## Frictional correction to the electron Boltzmann relation

Argon at 1 Pa and 300 K fills the space between two parallel walls. The distance from the midplane $x=0$ to the sheath edge $x=l$ is 5 cm, and the argon ion mass is $M=$ 39.95 amu. The task is to find the electron flux $\Gamma_e$ at the sheath edge and the mean residence time of an electron in the plasma.

**Conventions and premises.** The elementary charge $e$ is positive, $\phi$ is the potential, and velocities and fluxes are positive in the direction of increasing $x$. A prime denotes $d/dx$, and the subscript 0 denotes the midplane. The discharge is steady, symmetric and unmagnetised, and the neutral gas is at rest. Electrons have mass $m$, a uniform temperature $T_e$ and a constant momentum-transfer frequency $\nu$ with the gas. Electrons and singly charged ions have equal densities $n$ and equal mean velocities $u$, so there is no mean friction between them. Ionisation occurs at the rate $\nu_{iz}n$ with constant $\nu_{iz}>0$.

The model takes these assumed values:

- electron temperature $kT_e=$ 3 eV
- electron–neutral momentum-transfer coefficient $K_m=$ 10⁻¹³ m³/s
- ion–neutral momentum-transfer coefficient $K_i=$ 10⁻¹⁵ m³/s
- midplane density $n_0=$ 10¹⁶ m⁻³

### Wrong attempt: zero flux from the Boltzmann relation

**This attempt is wrong, and so is its answer.**

1. Electron inertia is neglected, and the electrons are taken to follow the Boltzmann relation
$$n=n_0\exp\!\left[\frac{e(\phi-\phi_0)}{kT_e}\right].$$

2. The electron flux is the sum of drift and diffusion,
$$\Gamma_e=\frac{e}{m\nu}\,n\phi'-\frac{kT_e}{m\nu}\,n'.$$

3. The Boltzmann relation gives $n'=en\phi'/(kT_e)$. Inserted in step 2, it makes the two terms cancel, so $\Gamma_e=0$ at every $x$.

4. The ion flux equals the electron flux, so it vanishes too. The answer reads: no electron reaches the sheath edge, and the residence time is infinite.

### The symptom

Particle balance contradicts the answer. In the steady state
$$(nu)'=\nu_{iz}n,\qquad u(0)=0,$$
and integration from the midplane gives
$$\Gamma_e(l)=\nu_{iz}\int_0^l n\,dx>0 .$$
A flux that vanishes everywhere would require $\nu_{iz}n=0$, while both factors are positive.

### The faulty line

The fault is in step 3. It treats an approximate relation as an exact one and inserts it in a difference of two terms that nearly cancel. The flux of step 2 can be written as
$$\Gamma_e=\frac{kT_e}{m\nu}\,n\,\frac{d}{dx}\left[\frac{e\phi}{kT_e}-\ln n\right].$$
The Boltzmann relation says that the bracket is nearly constant. Its small remaining slope is multiplied by the electron diffusion coefficient $D_e=kT_e/(m\nu)$. Setting that slope to zero removes the whole flux, however small the slope is.

### The mended derivation

**The corrected relation.** With inertia neglected, the electron momentum balance is
$$0=en\phi'-kT_en'-m\nu nu .$$
Division by $nkT_e$ gives
$$\frac{d\ln n}{dx}=\frac{e\phi'}{kT_e}-\frac{m\nu u}{kT_e},$$
and integration from the midplane gives
$$\boxed{\;\ln\frac{n}{n_0}=\frac{e(\phi-\phi_0)}{kT_e}-\Lambda(x),\qquad \Lambda(x)=\int_0^x\frac{m\nu u}{kT_e}\,dx_1\;}$$
where the integrand is taken at $x_1$. The density is therefore the Boltzmann density times $e^{-\Lambda}$. The Boltzmann relation is a good approximation over a region when $|\Lambda|\ll1$ throughout it. This condition limits the friction integral and does not require $u=0$. The flux follows from the slope of $\Lambda$:
$$\Gamma_e=D_e\,n\,\Lambda'=nu .$$
At a fixed flow $u$, a smaller $\nu$ lowers $\Lambda'$ and raises $D_e$ by the same factor, and the flux stays the same.

**The ambipolar flow.** A value for $\Lambda$ needs $u(x)$. Let the ions be cold, be created at rest, and lose momentum to the gas at a constant frequency $\nu_i$. Their momentum balance, after use of the particle balance, is
$$M\left[uu'+(\nu_i+\nu_{iz})u\right]=-e\phi' .$$
The electron balance supplies $e\phi'=kT_en'/n+m\nu u$. With $c_s=\sqrt{kT_e/M}$ this gives
$$uu'+\left(\nu_i+\nu_{iz}+\frac{m\nu}{M}\right)u=-c_s^2\frac{n'}{n}.$$
The particle balance gives $n'/n=(\nu_{iz}-u')/u$. Define
$$w=\frac{u}{c_s},\quad \xi=\frac{x}{l},\quad a=\frac{\nu_{iz}l}{c_s},\quad \delta=\frac{m\nu l}{Mc_s},\quad b=a+\frac{\nu_il}{c_s}+\delta .$$
Elimination of $n'/n$ then leaves
$$(1-w^2)\frac{dw}{d\xi}=a+bw^2 .$$
The slope of $w$ diverges at $w=1$, and this point is taken as the sheath edge $\xi=1$. Separation of variables turns that condition into
$$1=\int_0^1\frac{1-w^2}{a+bw^2}\,dw=\frac{a+b}{b\sqrt{ab}}\arctan\sqrt{\frac ba}-\frac1b .$$
At fixed $\nu_i$ and $\nu$, the integral falls steadily from infinity to zero as $a$ grows from zero, so the condition fixes one value of $a$ and hence $\nu_{iz}$.

**Density and friction integral.** The particle balance, with $w$ as the variable, becomes
$$\frac{d\ln n}{dw}=-\frac{(a+b)w}{a+bw^2},\qquad
\frac{n}{n_0}=\left(1+\frac{b}{a}w^2\right)^{-(a+b)/(2b)} .$$
Since $m\nu u\,dx/(kT_e)=\delta\,w\,d\xi$, the friction integral is
$$\Lambda=\delta\int_0^w\frac{w_1(1-w_1^2)}{a+bw_1^2}\,dw_1
=\frac{\delta}{2b}\left[\frac{a+b}{b}\ln\!\left(1+\frac ba w^2\right)-w^2\right].$$
Because $w\le1$ on the whole path, $\Lambda(l)\le\delta$. Thus $\delta\ll1$ is a sufficient condition for the Boltzmann relation in this flow.

**Flux and residence time.** With $n_s=n(l)$, the answers to the task are
$$\Gamma_e(l)=n_sc_s,\qquad \tau=\frac{\int_0^l n\,dx}{\Gamma_e(l)}=\frac1{\nu_{iz}} .$$

### Size of the error in argon at 1 Pa

The gas density $n_g=p/(kT_g)$ is 2.41 × 10²⁰ m⁻³. The collision frequencies are $\nu=K_mn_g=$ 2.41 × 10⁷ s⁻¹ and $\nu_i=K_in_g=$ 2.41 × 10⁵ s⁻¹, and the speed $c_s$ is 2690 m/s. These give $\delta=$ 0.00616, and the sheath-edge condition gives $a=$ 0.285 and $b=$ 4.78. The density ratio is $n_s/n_0=$ 0.218.

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| Electron flux at the sheath edge (m⁻² s⁻¹) | 0 | 5.86 × 10¹⁸ |
| Residence time (µs) | infinite | 65.2 |
| Friction integral $\Lambda(l)$ | 0 | 0.00132 |

The wrong attempt misses the whole flux, an error of 100 percent. The Boltzmann relation itself, evaluated with the potential drop of the mended solution, overstates the density at the sheath edge by
$$\frac{n_B}{n_s}-1=e^{\Lambda(l)}-1,$$
which is 0.132 %. An error below one percent in the density thus goes together with a complete loss of the flux.

The cancellation in step 2 explains the contrast. The density slope is $-d\ln n/d\xi=(a+b)w/(1-w^2)$, so the ratio of net flux to diffusive flux, for $0<w<1$, is
$$\frac{nu}{-D_en'}=\frac{\delta(1-w^2)}{a+b}<\frac{\delta}{a+b}.$$
The bound is 0.122 %. Drift toward the midplane cancels the rest of the outward diffusion.

The plot below shows the diffusive flux and the net flux between the midplane and the sheath edge, for argon at 1 Pa with $kT_e=$ 3 eV, $l=$ 5 cm and $n_0=$ 10¹⁶ m⁻³. The net flux is smaller by a factor of about 820 near the midplane, and the gap widens toward the sheath edge. Yet the net flux is nowhere zero between these two points, and it grows outward as ionisation adds electrons.

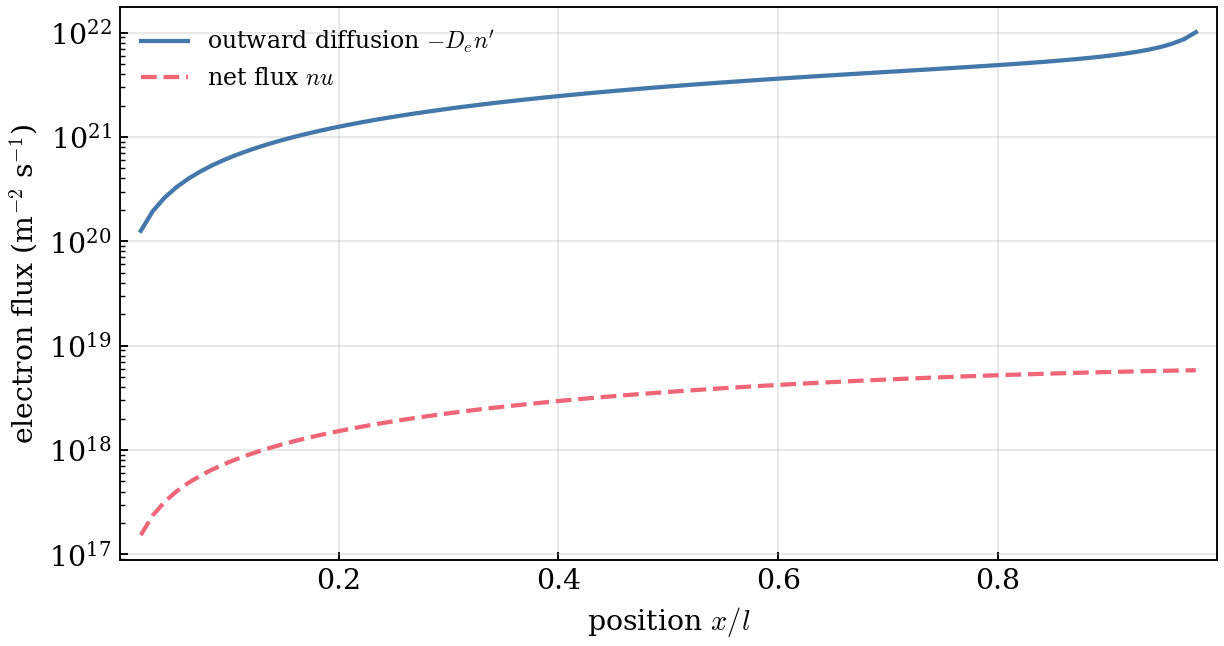

**Check by the ion balance.** Integration of the ion momentum balance along the flow found above gives the potential drop:
$$\frac{e(\phi_0-\phi_s)}{kT_e}=\frac12+(b-\delta)\int_0^1w\,d\xi .$$
The corrected electron relation gives $\ln(n_0/n_s)-\Lambda(l)$ for the same quantity. Both routes yield a drop of 4.57 V. Omitting $\Lambda$ while keeping the density ratio would raise this value by $kT_e\Lambda(l)/e$, or 3.96 mV.

**Check of the inertia premise.** The neglected electron term is $m(nu^2)'$, which includes the momentum given to newly created electrons. Divided by $nkT_e$ and integrated along the flow found above, it contributes
$$\frac{m}{M}\left(\frac12+a\int_0^1w\,d\xi\right),$$
which is 7.70 × 10⁻⁶. This is less than one fiftieth of $\Lambda(l)$, so friction supplies the larger correction in this model.